# Radial spreading of a dense-gas layer on a fab floor

**Result.** A fixed volume $V$ of dense gas spreads over a solid floor as

$$r^2=r_0^2+2\sqrt{\frac{g'V}{\pi}}\;Ft,\qquad h=\frac{V}{\pi r^2},$$

where $r$ is the front radius, $h$ the mean depth, $g'$ the reduced gravity and $F$ the front coefficient.

## 1. Premises and conventions

1. **Floor.** Level, solid and unobstructed out to the front. No gas passes through it.
2. **Ambient.** Air of uniform density $\rho_a$, at rest before the release.
3. **Layer.** Dense gas of uniform density $\rho_d>\rho_a$. The flow is incompressible, and the layer neither gains nor loses gas.
4. **Shape.** At each instant the layer is a circular cylinder of radius $r(t)$ and depth $h(t)$. The depth is the same everywhere under the top surface, so it equals the mean depth.
5. **Front law.** With constant $F>0$,
$$\frac{dr}{dt}=F\sqrt{g'h}.$$
6. **Clock.** $t=0$ is an instant from which the front law holds, and $r_0>0$ is the radius at that instant. It need not be the radius of the original container or column.

Reduced gravity is referred to the ambient density:

$$g'=g\,\frac{\rho_d-\rho_a}{\rho_a}.$$

The value of $F$ belongs to this convention. If $\rho_d$ stood in the denominator, the same front speed would require the coefficient $F\sqrt{\rho_d/\rho_a}$.

## 2. Depth from volume conservation

By premises 1 and 3 the layer volume stays equal to $V$. By premise 4 it is the volume of a cylinder:

$$\pi r^2h=V\quad\Longrightarrow\quad h=\frac{V}{\pi r^2}.$$

This is the depth law. At $t=0$ it gives $h_0=V/(\pi r_0^2)$.

**The motion inside the layer.** Let $w(s,t)$ be the outward velocity at distance $s\le r$ from the axis, uniform over the depth. The gas inside radius $s$ has volume $\pi s^2h$. It decreases at the rate at which gas crosses the cylinder of radius $s$:

$$-\pi s^2\frac{dh}{dt}=2\pi s\,h\,w
\quad\Longrightarrow\quad
w=-\frac{1}{2}\,\frac{s}{h}\,\frac{dh}{dt}.$$

Differentiating the logarithm of $h=V/(\pi r^2)$ gives

$$\frac{1}{h}\frac{dh}{dt}=-\frac{2}{r}\frac{dr}{dt}.$$

Therefore

$$w(s,t)=\frac{s}{r}\frac{dr}{dt}.$$

The velocity vanishes on the axis and equals the front speed at $s=r$. The assumed cylinder is thus compatible with continuity at every interior point.

## 3. Radius from the front law

Insert the depth law into premise 5:

$$\frac{dr}{dt}=F\sqrt{\frac{g'V}{\pi r^2}}=\frac{\kappa}{r},
\qquad \kappa=F\sqrt{\frac{g'V}{\pi}}.$$

The square root was taken with $r>0$. Since $\rho_d$, $\rho_a$ and $V$ are constant, so are $g'$ and $\kappa$. Multiply by $2r$:

$$2r\frac{dr}{dt}=\frac{d(r^2)}{dt}=2\kappa.$$

Integrate from $0$ to $t$:

$$r^2-r_0^2=2\kappa t.$$

Hence

$$\boxed{\,r^2=r_0^2+2\sqrt{\frac{g'V}{\pi}}\;Ft\,}$$

and the positive root gives $r(t)$.

**Dimensions.** $g'V$ has dimension length$^4$/time$^2$. Its square root has dimension length$^2$/time, and multiplication by $t$ gives an area.

**Check by substitution.** Differentiating the positive root gives $dr/dt=\kappa/r$. Since $\kappa/r=F\sqrt{g'V/(\pi r^2)}=F\sqrt{g'h}$, the front law is recovered.

## 4. Equivalent forms

**Covered area.** With $A=\pi r^2$ and $A_0=\pi r_0^2$,

$$A=A_0+2\sqrt{\pi g'V}\;Ft.$$

The covered area grows at a constant rate.

**Depth.** Dividing $A$ by $V$ gives

$$\frac{1}{h}=\frac{1}{h_0}+2\sqrt{\frac{\pi g'}{V}}\;Ft.$$

**Arrival time.** The front reaches a radius $r_1\ge r_0$ at

$$t_1=\frac{r_1^2-r_0^2}{2\kappa}.$$

**Scaled form.** Define $\tau=r_0^2/(2\kappa)$ and $u_0=\kappa/r_0=F\sqrt{g'h_0}$. Then

$$r=r_0\sqrt{1+\frac t\tau},\qquad
h=\frac{h_0}{1+t/\tau},\qquad
\frac{dr}{dt}=\frac{u_0}{\sqrt{1+t/\tau}}.$$

The depth has halved at $t=\tau$. The radius has doubled at $t=3\tau$.

## 5. What entrainment would change

Replace the no-gain part of premise 3 for this section. Let the layer take in a volume $V_e$ of ambient air and mix uniformly. Take both gases as ideal and at the same temperature and pressure, so that their volumes add. The mixture has volume $V_m=V+V_e$ and density

$$\rho_m=\frac{\rho_dV+\rho_aV_e}{V+V_e}.$$

Subtract $\rho_a$ and multiply by $V_m$:

$$(\rho_m-\rho_a)V_m=(\rho_d-\rho_a)V.$$

Multiplication by $g/\rho_a$ gives $g'_mV_m=g'V$. The radius equation contains reduced gravity and volume through this product, so with the same constant $F$ the radius law is unchanged. The depth becomes

$$h_m=\frac{V+V_e}{\pi r^2}.$$

The stated depth law therefore needs $V_e=0$, whereas the radius law needs a constant product of reduced gravity and volume.

## 6. Energy condition on the starting radius

The front law assigns a non-zero speed at $t=0$. A column released from rest must first gain that kinetic energy. This restricts the choice of $r_0$.

**Potential energy.** Raising dense gas displaces ambient air downward. Relative to a layer of zero depth, the available potential energy is

$$E_p=\int_0^h(\rho_d-\rho_a)gz\,\pi r^2\,dz
=\frac{1}{2}(\rho_d-\rho_a)g\,hV.$$

**Kinetic energy.** The horizontal motion found in section 2 contributes

$$E_k=\int_0^r\frac{\rho_d}{2}\left(\frac{s}{r}\frac{dr}{dt}\right)^2 2\pi s\,h\,ds
=\frac{1}{4}\rho_dV\left(\frac{dr}{dt}\right)^2.$$

Insert $(dr/dt)^2=F^2g'h$ and the definition of $g'$:

$$\frac{E_k}{E_p}=\frac{F^2}{2}\frac{\rho_d}{\rho_a}.$$

**Bound.** Let the gas start as a cylindrical column at rest, of height $H$ and the same volume $V$. Its available energy is $\frac{1}{2}(\rho_d-\rho_a)gHV$. With no external energy supply, this must cover $E_p+E_k$ at $t=0$. Vertical motion and motion of the air have non-negative kinetic energy and can only add to the demand. Thus

$$H\ge h_0\left(1+\frac{F^2}{2}\frac{\rho_d}{\rho_a}\right).$$

This is a necessary condition for a release from rest to reach the starting state $(r_0,h_0)$.

## 7. Illustration: SF$_6$ on a solid subfab floor

**Model data.** A volume $V=$ 2 m³ of undiluted SF$_6$ lies on the floor with $r_0=$ 1.5 m at $t=0$. The clear floor extends 8 m from the release axis. The front coefficient is assumed to be $F=$ 1. Gravity is $g=$ 9.81 m/s². The state is sought at $t=$ 3 s.

**Density ratio.** Treat SF$_6$ and air as ideal gases at the same temperature and pressure. Each density is $\rho=mp/(k_BT)$, with $m$ the mean molecular mass, so $\rho_d/\rho_a=m_d/m_a$.

The ambient is modelled as a mixture of N$_2$ and O$_2$, where the mole fraction of the latter is assumed to be $x=$ 0.21. The molecular masses are 146.05 amu for SF$_6$, 28.014 amu for N$_2$ and 31.998 amu for O$_2$. Then

$$m_a=(1-x)m_{\mathrm{N_2}}+x\,m_{\mathrm{O_2}}$$

is 28.85 amu, and $\rho_d/\rho_a=$ 5.06.

**Spreading constant.** The reduced gravity is

$$g'=g\left(\frac{\rho_d}{\rho_a}-1\right),$$

which equals 39.9 m/s². Hence $\kappa=F\sqrt{g'V/\pi}=$ 5.04 m²/s.

**Starting state.** The initial depth is $h_0=$ 0.283 m. By section 6, a column released from rest must have had a height of at least 0.999 m to reach this state.

**State at the chosen time.**

| Quantity | Formula | Value |
|---|---|---|
| Front radius | $r=\sqrt{r_0^2+2\kappa t}$ | 5.70 m |
| Mean depth | $h=V/(\pi r^2)$ | 19.6 mm |
| Front speed | $dr/dt=\kappa/r$ | 0.884 m/s |

The front is still within the clear floor, as premise 1 requires. These values belong to the model with the assumed $F$ and air composition: at 3 s the SF$_6$ layer has a radius of 5.70 m and a mean depth of 19.6 mm.

How strongly does the front radius depend on the assumed front coefficient? The plot shows $r(t)$ for three values of $F$, with $V=$ 2 m³, $r_0=$ 1.5 m and the density ratio $\rho_d/\rho_a=$ 5.06 held fixed. From the common starting radius, a smaller $F$ gives a smaller radius at every later time, and all three fronts stay within the clear floor over the plotted interval.

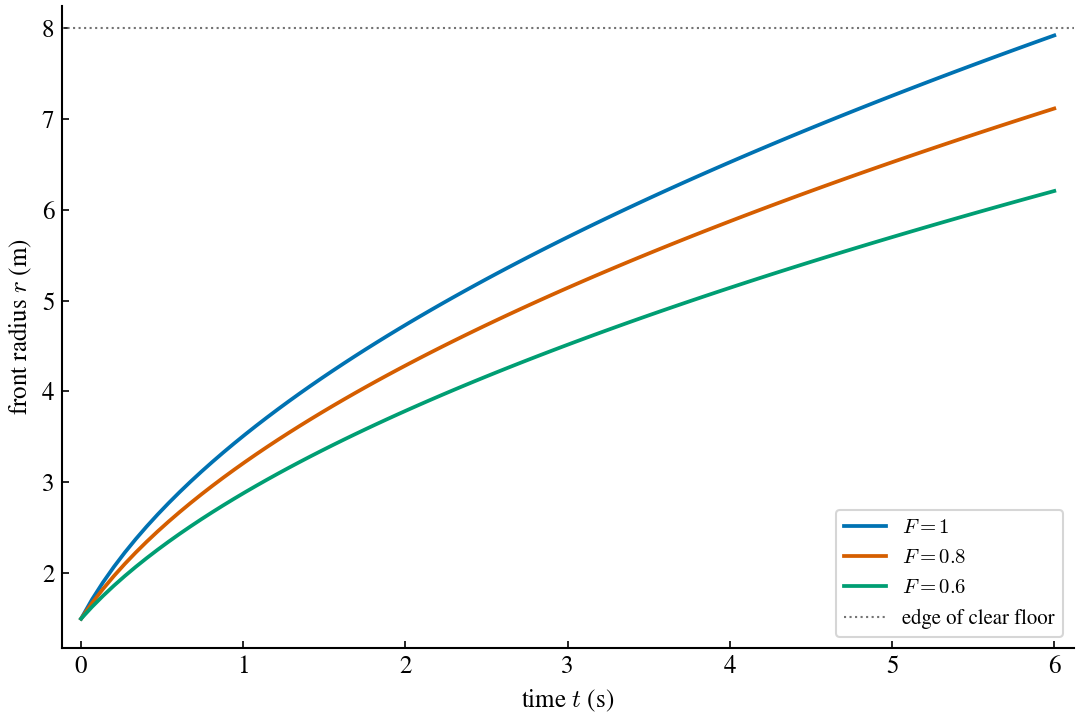

